# Coordination exponent, planar gold clusters and the tension of Au(111) and Au(100)

I want to know how much binding an atom loses when it loses neighbours, if the remaining bonds may adjust their length. The answer is one exponent. I first derive it for structures with equivalent atoms, apply it to a planar cluster, and then carry the same energy to the two gold surfaces, where the in-plane bonds are not free to shorten.

## Premises

1. Only listed nearest-neighbour pairs interact. A pair at distance $r$ has the coordinate $x=r/r_0-1$, with $r_0$ a fixed reference length.
2. Each site carries one orbital of an orthonormal set. Its level is the local zero of energy, and the hopping to a neighbour has magnitude $h_0e^{-qx}$.
3. The local density of states has a fixed shape $f$ and a width set by its second moment $\mu_2$. Every site keeps the same partial filling.
4. Each atom also has a repulsive energy $Ae^{-px}$ per neighbour. All of $A,h_0,p,q$ are positive, and $p>q$.

The second moment of $H$ at site $i$ is
$$\mu_2=\langle i|H^2|i\rangle=\sum_j|h_{ij}|^2=h_0^2\sum_j e^{-2qx_{ij}} .$$
I write the density of states as $f(E/\sqrt{\mu_2})/\sqrt{\mu_2}$. Fixed filling then fixes the upper limit $y_F$ of the scaled energy $y=E/\sqrt{\mu_2}$, and the band energy is
$$2\sqrt{\mu_2}\int_{-\infty}^{y_F}y f(y)\,dy .$$
The integral is a constant. It is negative because $f$ has zero mean and its lower part is filled. Collecting constants into $\xi>0$ gives the energy of atom $i$:
$$E_i=A\sum_j e^{-px_{ij}}-\xi\Big(\sum_j e^{-2qx_{ij}}\Big)^{1/2}.$$

## Relaxation at coordination $z$

Let every atom have $z$ neighbours, all at the same $x$. Then
$$E_z(x)=Aze^{-px}-\xi\sqrt z\,e^{-qx}.$$
I differentiate and take out a positive factor:
$$E_z'(x)=q\xi\sqrt z\,e^{-px}\left[e^{(p-q)x}-\frac{pA\sqrt z}{q\xi}\right].$$
Since $p>q$, the bracket rises with $x$ and passes through zero once, from negative to positive. The zero is therefore the minimum:
$$x_z=\frac{1}{p-q}\ln\frac{pA\sqrt z}{q\xi}=\frac{\ln z}{2(p-q)}+\text{const}.$$

At this point $Aze^{-px_z}=(q/p)\,\xi\sqrt z\,e^{-qx_z}$, so the binding energy per atom is
$$E_b(z)=-E_z(x_z)=\left(1-\frac qp\right)\xi\sqrt z\,e^{-qx_z}.$$
The expression for $x_z$ gives
$$e^{-qx_z}=\left(\frac{q\xi}{pA}\right)^{q/(p-q)}z^{-q/[2(p-q)]}.$$
The powers of $z$ combine to
$$\boxed{E_b(z)\propto z^{\alpha},\qquad \alpha=\frac12-\frac{q}{2(p-q)}=\frac{p-2q}{2(p-q)}}$$

The first term, $1/2$, belongs to the band energy at fixed bond length. The second is the effect of relaxation. At fixed $p$,
$$\frac{\partial\alpha}{\partial q}=-\frac{p}{2(p-q)^2}<0,$$
so a faster decay of the hopping lowers the exponent. For $p>2q$ I have $0<\alpha<1/2$: fewer neighbours still mean less binding per atom, but the loss is smaller than the square-root law gives.

How much of its binding does an atom keep when it loses neighbours? The plot shows $E_b(z)$ relative to its value at $z=12$ for three values of $q$ at an assumed, fixed $p=$ 10, together with the square-root law. Every curve falls towards low coordination, but the relaxed ones stay above the square-root law, and they are flatter the larger $q$ is.

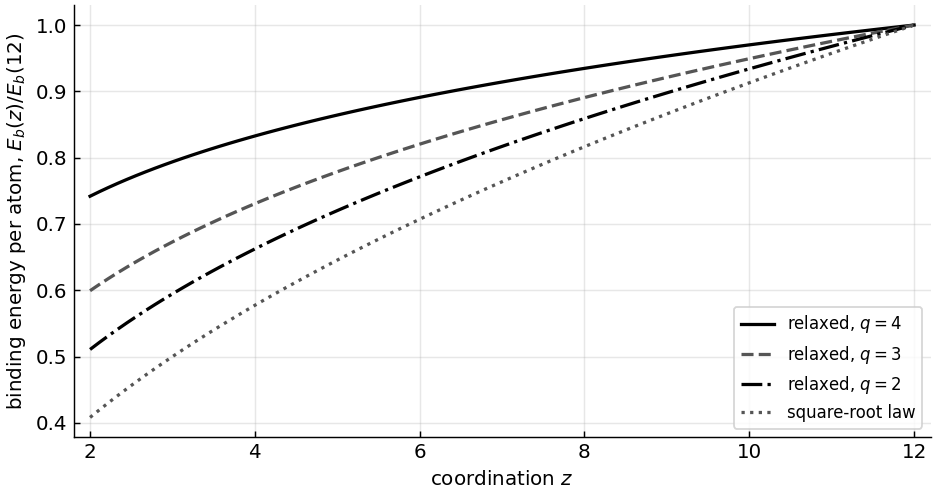

This also locates the relativistic effect within the model. If the same metal is described with and without relativistic terms, and both descriptions have this energy form, the ratio $E_b(z)/E_b(z')$ can differ between them through $p$ and $q$ alone. The prefactors $A$ and $\xi$ cancel.

## What this says about planar clusters

Four atoms give a clean comparison. In a square with its edges as bonds, $z=2$. In a regular tetrahedron, $z=3$. Within each structure all atoms and bonds are equivalent, so
$$\frac{E_b(\text{square})}{E_b(\text{tetrahedron})}=\left(\frac23\right)^{\alpha}.$$

As $q$ rises towards $p/2$, $\alpha$ tends to zero and the ratio tends to one. The planar form becomes cheap. It does not become the lower of the two while $p>2q$, because the ratio stays below one. A small positive exponent thus reduces the cost of planarity, and a further energy term must supply any preference for the square over the tetrahedron.

## Surface layer in registry with the bulk

Now I set $r_0$ equal to the equilibrium neighbour distance of the fcc bulk. Then $x_{12}=0$, which requires
$$pA=\frac{q\xi}{\sqrt{12}},\qquad x_z=\frac{\ln(z/12)}{2(p-q)}.$$
For $z<12$ the preferred bond is shorter than the bulk bond.

In an unreconstructed surface the in-plane bonds are held at $x=0$. I let the top layer move along the normal, keep all deeper layers at their bulk positions, and assume $p>2q$. A top atom has $n_\parallel$ neighbours in its layer and $n_\perp$ in the layer below:

- (111): $n_\parallel=6$, $n_\perp=3$
- (100): $n_\parallel=4$, $n_\perp=4$

In both cases $n_\parallel+2n_\perp=12$. Let $u$ be the strain of the back bonds and $w=e^{-2qu}$. The sums under the square roots are
$$S_1=n_\parallel+n_\perp w,\qquad S_2=n_\parallel+n_\perp+n_\perp w$$
for the first and second layers. There is one second-layer atom per top atom, and each back bond contributes repulsion to both its ends. The part of the energy per top atom that depends on $u$ is
$$W(u)=2n_\perp Ae^{-pu}-\xi\sqrt{S_1}-\xi\sqrt{S_2}.$$
Using $dw/du=-2qw$ and the bulk condition for $pA$, I get
$$W'(u)=n_\perp q\xi w\left[\frac1{\sqrt{S_1}}+\frac1{\sqrt{S_2}}-\frac{2}{\sqrt{12}}e^{-(p-2q)u}\right].$$

The bracket rises with $u$, because $S_1$ and $S_2$ fall and the subtracted exponential falls too. At $u=0$ it equals $1/\sqrt{n_\parallel+n_\perp}-1/\sqrt{12}>0$, and for $u\to-\infty$ it is negative. Its single zero is a minimum with $u<0$: the back bonds contract. The equation to solve is
$$\frac1{\sqrt{S_1}}+\frac1{\sqrt{S_2}}=\frac{2}{\sqrt{12}}e^{-(p-2q)u}.$$

A back bond has a fixed in-plane component $c\,r_0$, with $c^2=1/3$ on (111) and $c^2=1/2$ on (100). The Pythagorean theorem turns $u$ into the relative change of the first interlayer spacing,
$$\frac{\Delta d}{d}=\sqrt{\frac{(1+u)^2-c^2}{1-c^2}}-1,$$
provided that $1+u>c$.

## Tension left in the plane

The derivative of the total energy with respect to the coordinate $x$ of one in-plane bond, taken at $x=0$, is
$$T=-2pA+\frac{2q\xi}{\sqrt{S_1}}=2q\xi\left(\frac1{\sqrt{S_1}}-\frac1{\sqrt{12}}\right).$$
Its sign follows from the equilibrium equation. If $S_1\ge12$ held, then $S_2>12$ too, and the left side of that equation would be below $2/\sqrt{12}$. The right side is above $2/\sqrt{12}$ because $u<0$. Hence $S_1<12$ and $T>0$: the relaxed layer remains under tension.

I assign half of each bond to each end and define the stress $\sigma$ of the top layer per bulk atomic volume $V$. The back bonds do not contribute, since their energy derivative vanishes at equilibrium. The sixfold or fourfold symmetry makes the in-plane stress isotropic. For an equal in-plane strain $\varepsilon$ in both directions,
$$2\sigma V\varepsilon=\frac{n_\parallel}{2}T\varepsilon
\quad\Rightarrow\quad \sigma=\frac{n_\parallel T}{4V}.$$
This is the stress of the top layer alone; the stresses in deeper layers are not included.

The bulk modulus $B$ sets the energy scale. At bulk equilibrium the first derivative vanishes, and $V\propto(1+x)^3$, so
$$B=\frac{E_{12}''(0)}{9V}=\frac{p^2A\cdot12-q^2\xi\sqrt{12}}{9V}=\frac{\sqrt{12}\,q\xi(p-q)}{9V}.$$
I solve for $q\xi/V$ and insert it in $\sigma$:
$$\boxed{\sigma=\frac{3n_\parallel B}{8(p-q)}\left(\sqrt{\frac{12}{S_1}}-1\right)}$$
Positive $\sigma$ means tension.

## Numbers for Au(111) and Au(100)

For a cubic crystal $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values for gold are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (D. N. Blaschke), which give $B=$ 172.8 GPa. I use this as the modulus of the static model. The decay parameters are assumed: $p=$ 10 and $q=$ 4. They give $\alpha=$ 0.167.

I solve the equilibrium equation for $u$ on each face and insert the root in $S_1$. The column $x_z$ is the bond strain that a structure of equivalent atoms with the same coordination would choose.

| Model face | $z$ | $x_z$ (%) | $u$ (%) | $\Delta d/d$ (%) | $\sigma$ (GPa) |
|---|---:|---:|---:|---:|---:|
| Au(111) | 9 | -2.40 | -2.29 | -3.45 | 7.64 |
| Au(100) | 8 | -3.38 | -2.80 | -5.68 | 6.67 |

Both layers move inwards and both stay under tension. The tension per in-plane bond is larger on (100), by a factor of 1.31, since its atoms have lost more neighbours. The layer stress is nevertheless larger on (111), where six in-plane bonds per atom carry it instead of four. Because $p$ and $q$ are assumed, these contractions and stresses are results of the model, scaled by the measured bulk modulus of gold.